# Weighing a pull with heat

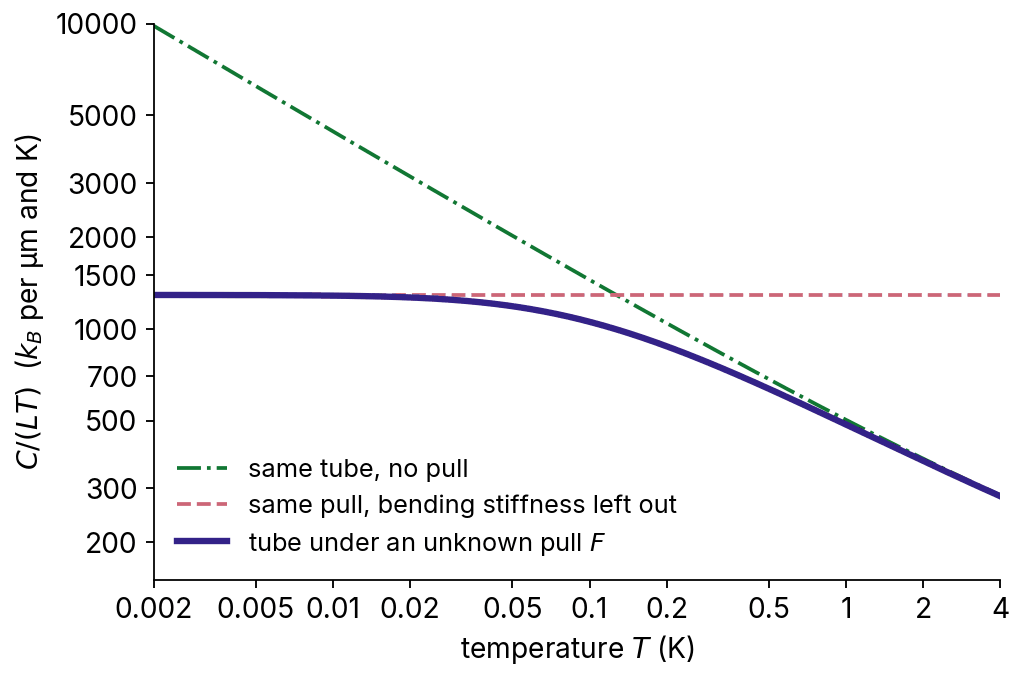

A long model tube of masses and springs, not fitted to any real material, is pulled by an unknown force $F$. Its harmonic vibrations give the heat capacity $C$ per length $L$. Known are the mass per length $\mu=1.993\times10^{-15}$ kg/m and the bending stiffness $D=1.406\times10^{-27}$ N m².

## From plateau to force

A bending wave of wave number $q$ obeys

$$\omega^2=\frac{F}{\mu}q^2+\frac{D}{\mu}q^4 .$$

At low $T$ only small $q$ is excited, so $\omega=v_Fq$ with $v_F=\sqrt{F/\mu}$. Setting $x=\hbar v_Fq/k_BT$, each bending branch contributes

$$\frac{C}{LT}=\frac{k_B^2}{\pi\hbar v_F}\int_0^\infty\frac{x^2e^x}{(e^x-1)^2}\,dx=\frac{\pi k_B^2}{3\hbar v_F}.$$

There are two such branches; stretch and twist add a constant 67 in the figure's units. Hence the plateau height $P$ fixes the force:

$$F=\mu\left(\frac{2.74\times10^5}{P-67}\right)^2,$$

with $P$ in the figure's units, $\mu$ in kg/m and $F$ in N. Read $P\approx1300$ at the left end of the solid curve and insert it: $F\approx0.10$ nN.

## Testing the force

The plateau knows nothing of $D$. The bend in the solid curve does, so it can test the result. Put $y=q\sqrt{D/F}$ and $T_F=\hbar F/(k_B\sqrt{\mu D})\approx0.46$ K. With both terms in $\omega^2$, $x=\hbar\omega/k_BT=(T_F/T)\,y\sqrt{1+y^2}$, and the bending part of $C/(LT)$, divided by its plateau value, is

$$R=\frac{3}{\pi^2}\frac{T_F}{T}\int_0^\infty\frac{x^2e^x}{(e^x-1)^2}\,dy .$$

Numerically, $R\approx0.75$ at $T=0.28\,T_F\approx0.13$ K. The solid curve should therefore have fallen to $67+0.75\,(P-67)\approx990$ there. It has: it passes the 1000 mark close to 0.13 K.

The green and salmon lines, each keeping only one term in $\omega^2$, cross near the same temperature. The solid curve must pass beneath the crossing: each term raises the frequency, and an oscillator's heat capacity falls as its frequency rises.